Two-state jump lineshape: limits and scaling

1. Model and stochastic Liouville equation

A silicon spin qubit couples to one interface trap, which is empty or filled. Describe the trap by a classical variable ξ(t) = ±1 and take

H = (ħ/2)[ω₀ + Δξ(t)]σz, with Δ > 0.

Premises: ξ is a stationary Markov process that jumps at rate k in each direction, whatever the qubit state; jumps are instantaneous; there is no other noise. Each value of ξ then has probability 1/2, and ⟨ξ(t)ξ(0)⟩ = exp(−2k|t|). Frequencies are angular unless given in Hz, and ω is measured from ω₀.

In the frame rotating at ω₀ the normalised coherence c obeys an equation with multiplicative coloured noise:

dc/dt = −iΔξ(t)c, c(0) = 1.

Let g±(t) be the average of c over histories with ξ(t) = ±1, weighted by their probability. In a time dt each g± turns in phase and passes a fraction k dt to the other. This gives the stochastic Liouville equation

dg±/dt = ∓iΔg± − k(g± − g∓), g±(0) = 1/2. (1)

The relaxation function is G = ⟨c⟩ = g₊ + g₋. With D = g₊ − g₋, (1) reads G′ = −iΔD and D′ = −iΔG − 2kD. Eliminating D,

G″ + 2kG′ + Δ²G = 0, G(0) = 1, G′(0) = 0. (2)

The Laplace transform of G is therefore

L(s) = (s + 2k)/(s² + 2ks + Δ²). (3)

Define the lineshape as I(ω) = (1/2π)∫G(|t|) exp(iωt) dt = Re L(−iω)/π, which has unit area. Then

I(ω) = (2kΔ²/π)/N(ω), N(ω) = (ω² − Δ²)² + 4k²ω². (4)

Completing the square in ω²,

N(ω) = (ω² − P)² + 4k²(Δ² − k²), P = Δ² − 2k². (5)

2. Dimensional analysis

The parameters Δ and k both have dimension 1/time, so there is one dimensionless group, x = k/Δ. With u = ω/Δ,

I = f(u, x)/Δ, f = (2x/π)/[(u² − 1)² + 4x²u²].

Let Γ be the long-time decay rate of the envelope of G, that is, minus the real part of the rightmost pole of (3). Let w be half the full width of a peak at half its height. Both Γ/Δ and w/Δ are functions of x. Slow switching and strong coupling are thus one regime, x ≪ 1; fast switching and weak coupling are the other, x ≫ 1.

3. Short times and far wings

Equation (2) gives G″(0) = −Δ² and G‴(0) = 2kΔ². For t small against both 1/Δ and 1/k,

G = 1 − Δ²t²/2 + kΔ²t³/3 + …

The second moment of the line is −G″(0) = Δ² for every k > 0. For |ω| large against both Δ and k, (4) gives

I = [2kΔ²/(πω⁴)](1 + 2P/ω² + …),

so the fourth moment diverges.

4. Slow switching

For x < 1 the poles of (3) are s = −k ± iΩ, with Ω = √(Δ² − k²). Hence Γ = k and

G = exp(−kt)[cos Ωt + (k/Ω) sin Ωt]. (6)

The first zero of G lies at t₀ = (π/2 + arcsin x)/Ω = (π/2 + x + …)/Δ. For x ≪ 1 the coupling therefore sets the first loss of coherence, and the switching rate sets the decay of the revivals.

Partial fractions give

I = (k/2π){(2 − ω/Ω)/[k² + (ω − Ω)²] + (2 + ω/Ω)/[k² + (ω + Ω)²]}.

Since 2 − ω/Ω = 1 − (ω − Ω)/Ω, the first term is a Lorentzian of weight 1/2 and half width k, plus an odd part of relative size x at one half width from its centre. The second term is its mirror image. As k → 0 they become delta lines at ±Δ.

By (5), for P > 0 the maxima lie at ±ωp, where

ωp = √P = Δ(1 − x² + …).

The peaks move inward twice as far, to this order, as the beat frequency Ω = Δ(1 − x²/2 + …).

At half height N is twice its minimum 4k²Ω², so ω±² = P ± 2kΩ. For P > 2kΩ both roots are real, and ω± = Δ(1 ± x − 3x²/2 ± x³ + …). Thus

w = (ω₊ − ω₋)/2 = k(1 + x² + …). (7)

5. Fast switching

For x > 1 the poles are real, at −Γs and −Γf, with

Γs = k − √(k² − Δ²), Γf = k + √(k² − Δ²), ΓsΓf = Δ².

The solution of (2) is

G = [Γf exp(−Γs t) − Γs exp(−Γf t)]/(Γf − Γs).

Define Γ₀ = Δ²/(2k), the integral of the frequency correlation Δ² exp(−2kt) over t > 0. For x ≫ 1,

Γ = Γs = Γ₀[1 + 1/(4x²) + …], Γf = 2k − Γs,

and the slow exponential has amplitude 1 + 1/(4x²) + …

Iterating (2) once in Δ² gives, for Γ₀t ≪ 1,

G ≈ 1 − [2kt − 1 + exp(−2kt)]/(4x²).

The decay changes from quadratic to linear in t near t = 1/(2k), when the coherence lost is of order 1/x².

In frequency, N = (ω² + Γs²)(ω² + Γf²). The line is flat for |ω| ≪ Γs, falls as ω⁻² for Γs ≪ |ω| ≪ Γf, and falls as ω⁻⁴ beyond Γf.

For P ≤ 0 the single maximum is at ω = 0. Setting N(w) = 2N(0) = 2Δ⁴ gives

w² = P + √(P² + Δ⁴), (8)

and for x ≫ 1

w = Γ₀[1 + 1/(4x²) + …]. (9)

This is motional narrowing: faster jumps give a narrower line. The white-noise limit is k → ∞ at fixed Γ₀. There G = exp(−Γ₀t), and I is a Lorentzian of half width Γ₀.

6. Three crossovers

(a) The peaks cease to be separate at half height. The ratio of dip to peak is I(0)/I(ωp) = 4x²(1 − x²). It reaches 1/2 at x = sin(π/8) = 0.383, where ω₋ = 0 and the range of (7) ends.

(b) The peaks merge. P vanishes at k = kc = Δ/√2, or x = 0.707. Just below this rate ωp ≈ Δ√[2(1 − k/kc)]. At kc the line is proportional to 1/(ω⁴ + Δ⁴), with a flat top and w = Δ.

(c) The oscillation stops. The poles coincide at x = 1, where G = (1 + Δt) exp(−Δt) and w = Δ√(√2 − 1). Between (b) and (c) the spectrum has one peak while G still changes sign.

At fixed Δ, Γ = k rises up to x = 1, and Γ = Δ²/Γf falls beyond it. The maximum Γ = Δ is a cusp: just above it, Γ ≈ Δ[1 − √(2(x − 1))]. At fixed k, Γ starts as Δ²/(2k), reaches k at Δ = k and stays there for all larger Δ.

The envelope decay rate Γ and the half width w, plotted against x at fixed Δ, agree far from the crossovers: both approach k for x ≪ 1 and Γ₀ for x ≫ 1. Near the crossovers they differ. The width is largest at (a), where it jumps by a factor of 2 because it begins to span both peaks, whereas Γ keeps rising up to its cusp at (c).

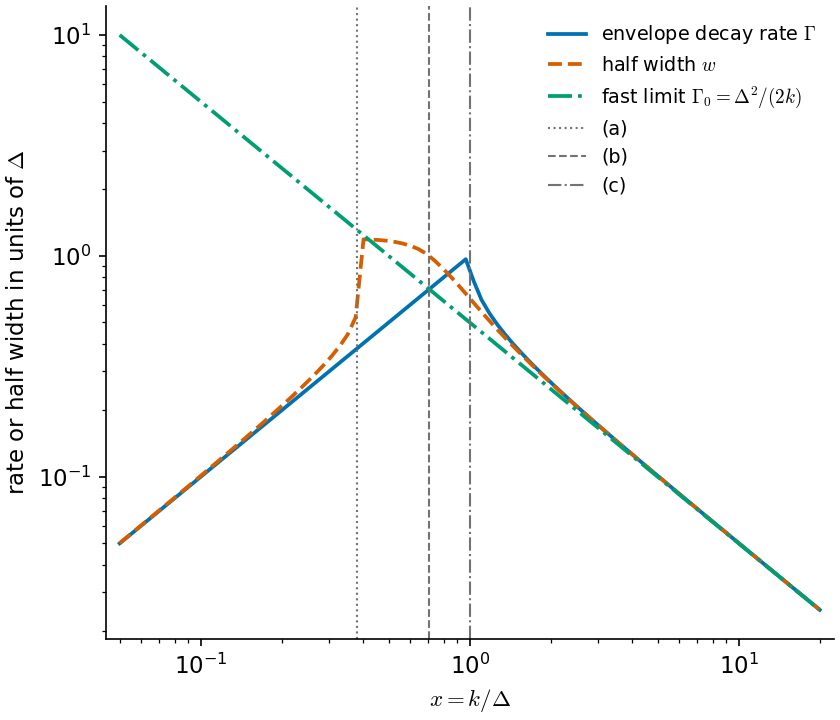

7. Numbers for a model qubit

Treat the filled trap as a point charge e at an assumed distance r = 50 nm in a uniform dielectric. Take ε = 11.7, the compiled static value for silicon at 300 K (Ioffe Institute), and assume it holds at the temperatures below. The field at the qubit is

E = e/(4πε₀εr²) = 4.92 × 10⁴ V/m.

Assume a linear Stark shift of the spin resonance by ηE, with η = 2 Hz per V/m. The two lines are then ηE = 9.85 × 10⁴ Hz apart. Since 2Δ = 2πηE,

Δ = ηe/(4ε₀εr²) = 3.09 × 10⁵ s⁻¹.

Assume activated switching, k = ν exp(−U/(kB T)), with assumed values ν = 10⁹ s⁻¹ and U = 1 meV. All results below belong to this model.

A given x is reached at T = U/[kB ln(ν/(xΔ))]. Crossovers (a), (b) and (c) lie at 1.28 K, 1.38 K and 1.44 K. They are close together because d ln x/d ln T = U/(kB T), which at (c) equals ln(ν/Δ) = 8.08.

In the table, w comes from the closed forms in (7) and (8). The last column is the two-term series in (7) or (9).

T (K) | x | Γ (s⁻¹) | w (s⁻¹) | series for w (s⁻¹)
1.0 | 0.0295 | 9120 | 9130 | 9130
1.2 | 0.204 | 6.31 × 10⁴ | 6.62 × 10⁴ | 6.58 × 10⁴
1.4 | 0.812 | 2.51 × 10⁵ | 2.64 × 10⁵ | –
1.6 | 2.29 | 7.11 × 10⁴ | 7.09 × 10⁴ | 7.08 × 10⁴
2.0 | 9.77 | 1.59 × 10⁴ | 1.59 × 10⁴ | 1.59 × 10⁴

The first two rows are resolved doublets, the third lies between (b) and (c), and the last two are narrowed single lines. The series agree with the closed forms to within 1% in the four rows where they are listed.

Temperature scaling. Below (c), Γ ∝ exp(−U/(kB T)). For x ≫ 1 the exponent changes sign, Γ ∝ exp(+U/(kB T)). The shortest envelope time, at (c), is 1/Δ = 3.23 × 10⁻⁶ s. At 1.0 K the first zero of G comes at t₀ = 5.18 × 10⁻⁶ s, while the revivals decay over 1/k = 1.10 × 10⁻⁴ s.

Distance scaling. Since Δ ∝ r⁻², the condition x = 1 defines a radius

rc = √[ηe/(4ε₀εk)],

equal to 291 nm at 1.0 K and 16.0 nm at 2.0 K. A trap inside rc gives Γ = k, independent of its distance. A trap far outside gives Γ ≈ Γ₀ ∝ r⁻⁴. At 2.0 K, doubling r from 50 nm lowers Γ by a factor of 16.04, against 16 from the leading power law.